**Generalised parametrisation of the Douglas–Kroll–Hess unitary**

**1. Premises and conventions**

An electron of mass m moves in a static potential V, with Dirac Hamiltonian cα·p + βmc² + V. Write E_p = √(p²c² + m²c⁴). An operator is called even if it commutes with β and odd if it anticommutes with β. Even operators are block-diagonal in the upper and lower two-component spaces, and odd operators are block-off-diagonal. A product of two odd operators is even, and a product of an odd and an even operator is odd.

The free-particle transformation is

U₀ = A_p(1 + βR_p α·p̂), A_p = √[(E_p + mc²)/(2E_p)], R_p = cp/(E_p + mc²),

where p̂ is the unit vector along p. It turns cα·p + βmc² into βE_p. Replace V by λV, so that powers of λ count orders in the potential; λ is set to 1 at the end. The transformed Hamiltonian is

H = E₀ + λ(E₁ + O₁), E₀ = βE_p,

with E₁ even and O₁ odd. Since βα = −αβ, multiplying out U₀VU₀† gives

E₁ = A_p(V + Q V Q)A_p, O₁ = βA_p[Q, V]A_p, Q = R_p α·p̂.

The Douglas–Kroll–Hess (DKH) procedure removes the odd terms successively. Step n applies a unitary U_n = f(λⁿW_n), where W_n is odd and anti-Hermitian, and H is replaced by U_n H U_n†. The function f has a power series with real coefficients,

f(x) = Σ a_k xᵏ, a₀ = a₁ = 1.

The operator identities in Sections 3 to 5 hold order by order in λ, wherever the products are defined.

**2. What unitarity requires**

Because the coefficients are real and W† = −W, one has f(W)† = f(−W). Unitarity therefore reads f(W)f(−W) = 1. Let this hold for all sufficiently small odd anti-Hermitian W. A 2 × 2 matrix W with zero diagonal and off-diagonal elements ω and −ω has eigenvalues ±iω, so f(iω)f(−iω) = 1 on an interval of real ω. Two power series that agree on such an interval are identical, hence

f(x)f(−x) = 1. (1)

Conversely, (1) makes f(W) unitary whenever ‖W‖ is smaller than the radius of convergence of f.

Split f = s + t into its even part s and its odd part t. Then f(−x) = s − t, and (1) becomes s² − t² = 1. With s(0) = 1 the solution is

s(x) = √[1 + t(x)²]. (2)

The odd coefficients a₃, a₅, … can thus be chosen freely, provided that the series has a nonzero radius of convergence, and they fix all even coefficients. Through fourth order,

s² − t² = (1 + a₂x² + a₄x⁴)² − (x + a₃x³)² + …
= 1 + (2a₂ − 1)x² + (a₂² + 2a₄ − 2a₃)x⁴ + …

Both brackets must vanish:

a₂ = 1/2, a₄ = a₃ − 1/8. (3)

Four choices of f are

| Name | f(x) | a₃ | a₄ | Radius of convergence |
|---|---|---|---|---|
| exponential | eˣ | 1/6 | 1/24 | infinite |
| square root | √(1 + x²) + x | 0 | −1/8 | 1 |
| McWeeny | (1 + x)/√(1 − x²) | 1/2 | 3/8 | 1 |
| Cayley | (1 + x/2)/(1 − x/2) | 1/4 | 1/8 | 2 |

Each satisfies (1) by direct multiplication, and each pair (a₃, a₄) satisfies (3).

A logarithm makes the comparison simple. By (1), ln f(−x) = −ln f(x), so ln f is odd. Expanding it with a₂ = 1/2 gives

ln f(x) = x + γx³ + γ₅x⁵ + …, γ = a₃ − a₂ + 1/3 = a₃ − 1/6. (4)

Every admissible unitary is therefore f(W) = exp(W + γW³ + γ₅W⁵ + …), and γ measures its first departure from the exponential form.

**3. First step**

Let Y = λW₁ + γλ³W₁³ + γ₅λ⁵W₁⁵ + …. The Hadamard expansion is

e^Y H e^(−Y) = H + [Y, H] + ½[Y, [Y, H]] + (1/6)[Y, [Y, [Y, H]]] + …

The odd term of first order is O₁ + [W₁, E₀]. It vanishes if

[W₁, E₀] = −O₁. (5)

In momentum space let o(p, p′) be the upper-right block of O₁ and w(p, p′) that of W₁. The upper-right block of [W₁, E₀] is −(E_p + E_p′)w(p, p′), so

w(p, p′) = o(p, p′)/(E_p + E_p′). (6)

The denominator is at least 2mc², so (5) has a unique odd solution. It is anti-Hermitian because O₁ is Hermitian and the denominator is symmetric in p and p′.

First set γ = γ₅ = … = 0. Each innermost commutator [W₁, E₀] is replaced by −O₁. Collecting powers of λ gives these terms after the first step:

- second order, even: (1 − 1/2)[W₁, O₁] = ½[W₁, O₁];
- second order, odd: O₂ = [W₁, E₁];
- third order, even: ½[W₁, [W₁, E₁]];
- third order, odd: (1/2 − 1/6)[W₁, [W₁, O₁]] = (1/3)[W₁, [W₁, O₁]];
- fourth order, even: (1/6 − 1/24)[W₁, [W₁, [W₁, O₁]]] = (1/8)[W₁, [W₁, [W₁, O₁]]];
- fifth order, even: (1/24)[W₁, [W₁, [W₁, [W₁, E₁]]]].

Now restore γ. Its lowest contribution is the odd third-order term

δO₃ = γ[W₁³, E₀]. (7)

At fourth order, even contributions come from the single commutator with O₁ and from the double commutator with E₀. Since W₁ and W₁³ commute, the Jacobi identity gives [W₁, [W₁³, X]] = [W₁³, [W₁, X]] for any X. The two cross terms in the double commutator are therefore equal, and their sum cancels the factor ½:

δE₄ = γ[W₁³, O₁] + γ[W₁³, [W₁, E₀]] = γ[W₁³, O₁] − γ[W₁³, O₁] = 0. (8)

At fifth order the even contribution comes from the double commutator with E₁:

δE₅(first step) = γ[W₁³, [W₁, E₁]] = γ[W₁³, O₂]. (9)

The coefficient γ₅ enters at fifth order through [W₁⁵, E₀], which is odd. It does not enter the even terms through fifth order.

**4. Second and later steps**

The second-order odd term O₂ = [W₁, E₁] does not contain γ. The second step removes it with W₂ defined by

[W₂, E₀] = −O₂. (10)

Equation (6), with the block of O₂ in place of o, supplies the solution, so W₂ does not contain γ either. In the second step the even terms change as follows:

- fourth order: [W₂, O₂] + ½[W₂, [W₂, E₀]] = ½[W₂, O₂];
- fifth order: [W₂, O₃] + ½[W₂, [W₂, E₁]], where O₃ is the full third-order odd term left by the first step.

The cubic term of ln f in this step is proportional to λ⁶W₂³, so it contributes nothing through fifth order.

Steps with n ≥ 3 leave the even terms through fifth order unchanged. When step n begins, the remaining odd terms have order n or higher. A single commutator of W_n with an even term is odd; with a remaining odd term it has order at least 2n. Multiple commutators contain at least two factors W_n and also have order at least 2n. For n ≥ 3 this is at least 6.

The even terms of the DKH Hamiltonian are therefore E₀, E₁ and

E₂ = ½[W₁, O₁],
E₃ = ½[W₁, [W₁, E₁]],
E₄ = (1/8)[W₁, [W₁, [W₁, O₁]]] + ½[W₂, [W₁, E₁]], (11)

none of which contains a free coefficient. This proves independence of the parametrisation through fourth order.

**5. The fifth-order term**

For the exponential form the fifth-order term is

E₅(exp) = (1/24)[W₁, [W₁, [W₁, [W₁, E₁]]]] + (1/3)[W₂, [W₁, [W₁, O₁]]] + ½[W₂, [W₂, E₁]].

For general f, (9) adds γ[W₁³, O₂], and (7) adds γ[W₂, [W₁³, E₀]] through the second step. The Jacobi identity and (10) give

[W₂, [W₁³, E₀]] = [[W₂, W₁³], E₀] + [W₁³, [W₂, E₀]]
= [[W₂, W₁³], E₀] − [W₁³, O₂].

The last term cancels the contribution from (9). What remains is

E₅ = E₅(exp) + (a₃ − 1/6)[G, E₀], G = [W₂, W₁³]. (12)

The operator G is even and anti-Hermitian.

The algebraic relations do not make the added term vanish. A 4 × 4 example shows this. Take E₀ = diag(2, 3, −2, −3). Let E₁ have upper block ((1, 2), (2, −1)) and lower block ((0, 1), (1, 2)), and let W₁ have upper-right block ((1, 2), (0, 1)) and lower-left block equal to minus its transpose. Equation (5) then fixes O₁. The upper-right block of O₂ is ((1, 1), (−1, −1)), and (10) gives W₂ the upper-right block ((1/4, 1/5), (−1/5, −1/6)). The element of [G, E₀] in row 1, column 2 is 4.5, which is nonzero. Dependence on a₃ thus begins at fifth order.

This dependence has a restricted effect on energies. Consider finite Hermitian matrices, and let K_γ be the even Hamiltonian truncated after λ⁵. Equation (12) gives

exp(γλ⁵G) K₀ exp(−γλ⁵G) = K₀ + γλ⁵[G, E₀] + O(λ⁶) = K_γ + O(λ⁶). (13)

The left side has the same eigenvalues as K₀. By Weyl's inequality, the ordered eigenvalues of two Hermitian matrices differ by no more than the norm of the difference of the matrices. The eigenvalues of K_γ and K₀ therefore differ by O(λ⁶): the fifth-order operator depends on the parametrisation, while the energies agree through fifth order.

The step from (13) to the energies is illustrated with the matrices of the 4 × 4 example and the McWeeny value γ = 1/3: the plot shows the norm of K_γ − K₀ and the absolute difference between the highest eigenvalues of K_γ and K₀ against λ. The norm is proportional to λ⁵, whereas the eigenvalue difference is smaller and falls off more steeply as λ decreases, as its order λ⁶ requires.

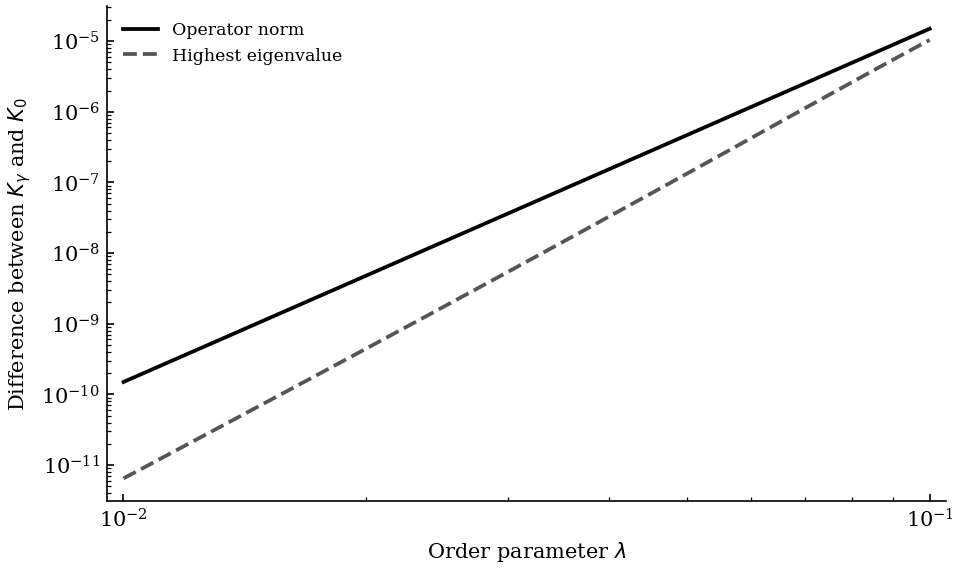

**6. Bounds on W₁ for a Coulomb potential**

Let V = −Zαħc/r, where α without a vector product denotes the fine-structure constant. In momentum space 1/r has the positive kernel 1/(2π²ħ|p − p′|²). Denote the kernel of V by v(p − p′). The expression for O₁ and (6) give

w(p, p′) = v(p − p′) A_p A_p′ (R_p σ·p̂ − R_p′ σ·p̂′)/(E_p + E_p′). (14)

Set θ_p = ½ arctan(p/mc). Then A_p = cos θ_p and A_pR_p = sin θ_p, with θ_p < π/4. Since (σ·u)² = u² for a real vector u, the matrix norm of the numerator factor obeys

‖A_p A_p′(R_p σ·p̂ − R_p′ σ·p̂′)‖ ≤ A_p A_p′(R_p + R_p′) = sin(θ_p + θ_p′) < 1. (15)

*Bound on the operator.* Use E_p + E_p′ ≥ 2√(E_pE_p′) ≥ 2c√(pp′). Then ‖w(p, p′)‖ is no larger than the positive kernel of (Zαħ/2)|p|^(−1/2)(1/r)|p|^(−1/2). If a positive kernel dominates another kernel pointwise, taking absolute values in matrix elements shows that its operator norm dominates as well. Kato's inequality, 1/r ≤ (π/2)|p|/ħ in the sense of quadratic forms, bounds the norm of |p|^(−1/2)(1/r)|p|^(−1/2) by π/(2ħ). Since W₁ has off-diagonal blocks w and −w†, its norm equals that of w, and

‖W₁‖ ≤ πZα/4. (16)

*Bound on the 1s state.* Let ψ have a zero lower component and an upper component φχ, where χ is a constant unit spinor and φ is the normalised nonrelativistic 1s function, proportional to exp(−Zr/a₀). In momentum space φ is proportional to (p² + Z²ħ²/a₀²)⁻² and can be taken positive. Now use E_p + E_p′ ≥ 2mc² together with (15):

|(W₁ψ)(p)| ≤ (1/2mc²) ∫ |v(p − p′)| φ(p′) d³p′.

The integral is the momentum-space form of |V|φ. Parseval's theorem gives

‖W₁ψ‖ ≤ (Zαħc/2mc²)√⟨r⁻²⟩.

For the 1s function, ⟨r⁻²⟩ = 2Z²/a₀². With ħ/(mca₀) = α,

‖W₁ψ‖ ≤ (Zα)²/√2. (17)

**7. Numerical illustration: copper 1s**

The model is one electron in the unscreened field of a point nucleus with the nuclear charge number of copper, Z = 29. The function φ of Section 6 represents the 1s state. Here Zα = 0.212, and (16) and (17) give

‖W₁‖ ≤ 0.166, ‖W₁ψ_1s‖ ≤ 0.0317.

The first bound is below 1, so all four series in Section 2 converge for this W₁. The squared norm of W₁ψ_1s, which is the leading weight that the first step transfers to the lower components, is at most 0.00100.

The first bound also limits the difference between the unitaries. The spectrum of W₁ consists of values iω with |ω| ≤ ‖W₁‖. On it, f(iω) = exp[iϑ(ω)], where ϑ is ω for the exponential, arcsin ω for the square root, arctan ω for McWeeny and 2 arctan(ω/2) for Cayley. By the spectral theorem, ‖f(W₁) − exp(W₁)‖ is the largest value of 2|sin[(ϑ − ω)/2]| on the spectrum. The derivative of ϑ − ω has a fixed sign for 0 < ω < 1 in each of the three non-exponential cases, so |ϑ − ω| grows with |ω|. Inserting the bound from (16) for ω gives

| Parametrisation | a₃ − 1/6 | Upper bound on ‖f(W₁) − exp(W₁)‖ |
|---|---|---|
| square root | −1/6 | 7.75 × 10⁻⁴ |
| McWeeny | 1/3 | 0.00151 |
| Cayley | 1/12 | 3.81 × 10⁻⁴ |

For this model of copper 1s, the state-specific estimate is ‖W₁ψ_1s‖ ≤ 0.0317, and the first-step unitaries differ from the exponential form by no more than the tabulated amounts.